# Critical thickness for a suppressed silicide: Pt₂Si before PtSi

## Setting and conventions

- Layer sequence: Pt | Pt₂Si | PtSi | Si. Pt₂Si is the growing layer $g$, of thickness $x$. PtSi is its thin neighbour $b$, of thickness $y$.
- Premise: Pt moves and the Si atoms stay in place. Fluxes $J_g$, $J_b$ count Pt atoms per area and time, relative to the Si atoms, positive towards Si.
- Pt atoms per Si atom: $p$ in $g$, $q$ in $b$, with $p>q>0$. Here $p=2$, $q=1$.
- $N_g$, $N_b$: Si atoms per area held in each layer. Rates: $u=dN_g/dt$, $v=dN_b/dt$.
- $C_g$, $C_b>0$: drop of the Pt concentration across each layer when both its faces are at equilibrium with their neighbours in the sequence above.
- $D_g$, $D_b$: diffusion coefficients of Pt. $k_g$, $k_b$: effective interface rate constants, in units of velocity, defined in Route 1.
- Unreacted Pt and Si remain. Flux is uniform across each layer (quasi-steady state), and each layer's composition range is narrow enough to use fixed $p$ and $q$ in counting atoms.

**Result.** With $r=p/q$,

$$x_c=\frac{D_g}{k_g}\left[\frac{k_gC_g}{r\,k_bC_b}-1\right].$$

If $x_c>0$, phase $b$ stays absent while $x<x_c$ and can grow once $x>x_c$. If $x_c\le 0$, it can grow as soon as $x>0$. For Pt₂Si and PtSi, $r=2$.

## Route 1: fluxes and interface balances

**Flux through $g$.** Let $c_1^{e}$, $c_2^{e}$ be the equilibrium concentrations at the Pt side and the $b$ side of $g$, and $c_1$, $c_2$ the actual ones. First-order interface kinetics and Fick's law give

$$J_g=k_1(c_1^{e}-c_1)=\frac{D_g}{x}(c_1-c_2)=k_2(c_2-c_2^{e}).$$

Divide each expression by its coefficient and add the three drops:

$$J_g\left(\frac1{k_1}+\frac{x}{D_g}+\frac1{k_2}\right)=c_1^{e}-c_2^{e}=C_g.$$

Define $1/k_g=1/k_1+1/k_2$. Then

$$J_g=\frac{k_gC_g}{1+xk_g/D_g},\qquad J_b=\frac{k_bC_b}{1+yk_b/D_b},$$

where the second flux follows from the same steps in $b$.

**Motion of the interfaces.**

- At $b$|Si, each Si atom needs $q$ Pt atoms to enter $b$. Layer $b$ gains $J_b/q$ Si atoms per area and time.
- At $g|b$, the excess $J_g-J_b$ converts $b$ into $g$. Each Si atom needs $p-q$ further Pt atoms, so $b$ loses $(J_g-J_b)/(p-q)$.

The sum is

$$v=\frac{J_b}{q}-\frac{J_g-J_b}{p-q}=\frac{pJ_b-qJ_g}{q(p-q)}.$$

Hence $b$ grows if and only if $J_g/J_b<p/q=r$.

**Threshold.** As $y\to0$, $J_b\to k_bC_b$. A thin $b$ layer grows if

$$\frac{k_gC_g}{1+xk_g/D_g}<r\,k_bC_b
\quad\Longleftrightarrow\quad
1+\frac{xk_g}{D_g}>\frac{k_gC_g}{r\,k_bC_b},$$

which is $x>x_c$.

For $x<x_c$ the inequality is reversed. Since $J_b\le k_bC_b$ for every $y\ge0$, then $J_g>rJ_b$ at every $y$: a $b$ layer of any thickness shrinks. This proves suppression, beyond the case of a thin layer.

## Route 2: least dissipation with a non-negative amount of $b$

This route compares rates of free-energy release and dissipation.

**Rates.** All Pt that has crossed $g$'s outer face is stored in the two layers. All Si that leaves the substrate takes up $q$ Pt atoms at the inner face. Thus

$$J_g=pu+qv,\qquad J_b=q(u+v).$$

When $b$ is absent, its amount cannot decrease, so $v\ge0$.

**Free energy.** Measure the chemical potentials of Pt and Si from the pure elements. Let $\mu_1$ and $\mu_2$ be the Pt potential at $g|b$ and $b$|Si equilibrium. Per Si atom, the formation free energies obey

$$G_b=q\mu_2,\qquad G_g-G_b=(p-q)\mu_1.$$

Using $J_g-J_b=(p-q)u$,

$$\dot G=G_gu+G_bv=\mu_1(J_g-J_b)+\mu_2J_b=-A_gJ_g-A_bJ_b,$$

with driving forces $A_g=-\mu_1$ and $A_b=\mu_1-\mu_2$.

**Dissipation.** Within each narrow composition range take $\mu$ linear in concentration, with slopes $\phi_g,\phi_b>0$. Then $A_g=\phi_gC_g$ and $A_b=\phi_bC_b$. Diffusion in $g$ dissipates

$$\int_0^x\frac{\phi_gJ_g^2}{D_g}\,dz=\frac{\phi_gxJ_g^2}{D_g}$$

per area and time. The interface processes of $g$ add $\phi_gJ_g^2/k_g$. With $b$ at zero thickness, its interface processes dissipate $\phi_bJ_b^2/k_b$. The resistances are therefore

$$a_g=\phi_g\left(\frac1{k_g}+\frac{x}{D_g}\right),\qquad a_b=\frac{\phi_b}{k_b}.$$

**Minimisation.** Onsager's principle for linear isothermal kinetics selects the rates that minimise half the dissipation plus $\dot G$:

$$\Phi(u,v)=\tfrac12a_gJ_g^2+\tfrac12a_bJ_b^2-A_gJ_g-A_bJ_b,\qquad v\ge0.$$

The map from $(u,v)$ to $(J_g,J_b)$ has determinant $q(p-q)\ne0$, so $\Phi$ is strictly convex. First set $v=0$. Then $\partial\Phi/\partial u=0$ gives

$$u_0=\frac{pA_g+qA_b}{p^2a_g+q^2a_b}.$$

Now test whether admitting $b$ lowers $\Phi$:

$$\left.\frac{\partial\Phi}{\partial v}\right|_{u_0,0}
=q\left[(pa_g+qa_b)u_0-A_g-A_b\right]
=\frac{q(p-q)\,(q\,a_bA_g-p\,a_gA_b)}{p^2a_g+q^2a_b}.$$

By convexity, $v=0$ is the minimum if this slope is non-negative. If it is negative, the minimum has $v>0$. Phase $b$ therefore appears when

$$\frac{A_g}{a_g}<\frac pq\,\frac{A_b}{a_b}
\quad\Longleftrightarrow\quad
\frac{C_g}{1/k_g+x/D_g}<r\,k_bC_b.$$

The slopes $\phi_g$ and $\phi_b$ have cancelled. Solving for $x$ gives $x>x_c$, with the same $x_c$.

## Worked model at 550 K

The following values are assumed for a model with the Pt₂Si/PtSi compositions; they are not measured silicide data.

| Assumed parameter | Value |
|---|---|
| $D_g$ | 10⁻¹³ cm²/s |
| $k_g$ | 10⁻⁷ cm/s |
| $k_b$ | 2.5 × 10⁻⁸ cm/s |
| $C_g$ | 10²¹ cm⁻³ |
| $C_b$ | 5 × 10²⁰ cm⁻³ |

1. Length scale: $D_g/k_g=$ 10 nm.
2. Ratio of the interface-limited fluxes: $k_gC_g/(k_bC_b)=$ 8.
3. With $r=2$, $x_c=$ 30 nm.

Check the sign of $v=2J_b-J_g$ for a very thin PtSi layer:

- At $x=$ 10 nm, $v=$ −2.50 × 10¹³ cm⁻² s⁻¹: PtSi shrinks.
- At $x=$ 60 nm, $v=$ 1.07 × 10¹³ cm⁻² s⁻¹: PtSi grows.

The Pt₂Si thickness $x$ is varied with the other parameters fixed at the values in the table, and the flux $J_g$ is compared with the threshold $r\,k_bC_b$ for a vanishingly thin PtSi layer. The flux falls as Pt₂Si thickens and meets the threshold at $x_c=$ 30 nm. To the left of the crossing PtSi is suppressed; to the right it can grow.

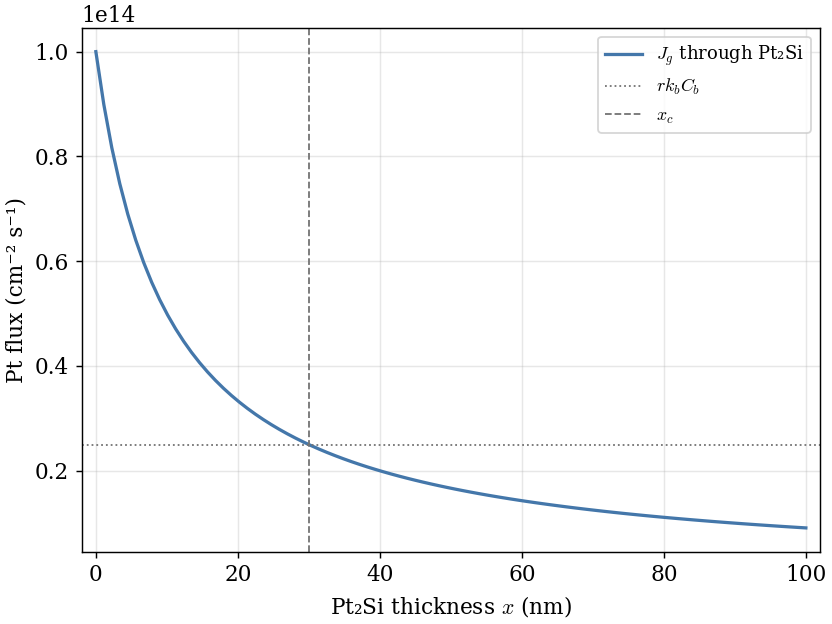

## What each route assumes

**Both routes**

- Pt is the mobile species, transport is quasi-steady, and unreacted Pt and Si remain.
- No nucleation barrier is included: $b$ can start wherever its growth is kinetically allowed.
- The value $r=p/q$ belongs to mobile Pt. If Si moves instead and Pt stays in place, let $J_g$, $J_b$ be the Si fluxes towards Pt. Layer $b$ then gains Pt atoms solely by conversion of $g$ at $g|b$, driven by $J_b-J_g$. Its growth condition is $J_g/J_b<1$, so $r=1$, with all $k$, $D$ and $C$ redefined for Si.

**Route 1**

- Interface reactions are first order in the departure from equilibrium concentration.
- Diffusion follows Fick's law with constant $D_g$ and $D_b$.
- A test layer of $b$ is present, and its growth or shrinkage decides the outcome. No relation between concentration and chemical potential is needed.

**Route 2**

- Forces and fluxes are linearly related, temperature is uniform, and Onsager's principle applies.
- Chemical potential is linear in concentration within each compound.
- The direct $g$|Si contact is the zero-thickness limit of $b$ and retains the resistance $a_b$. This fixes the growth rate $u_0$ in the absence of $b$.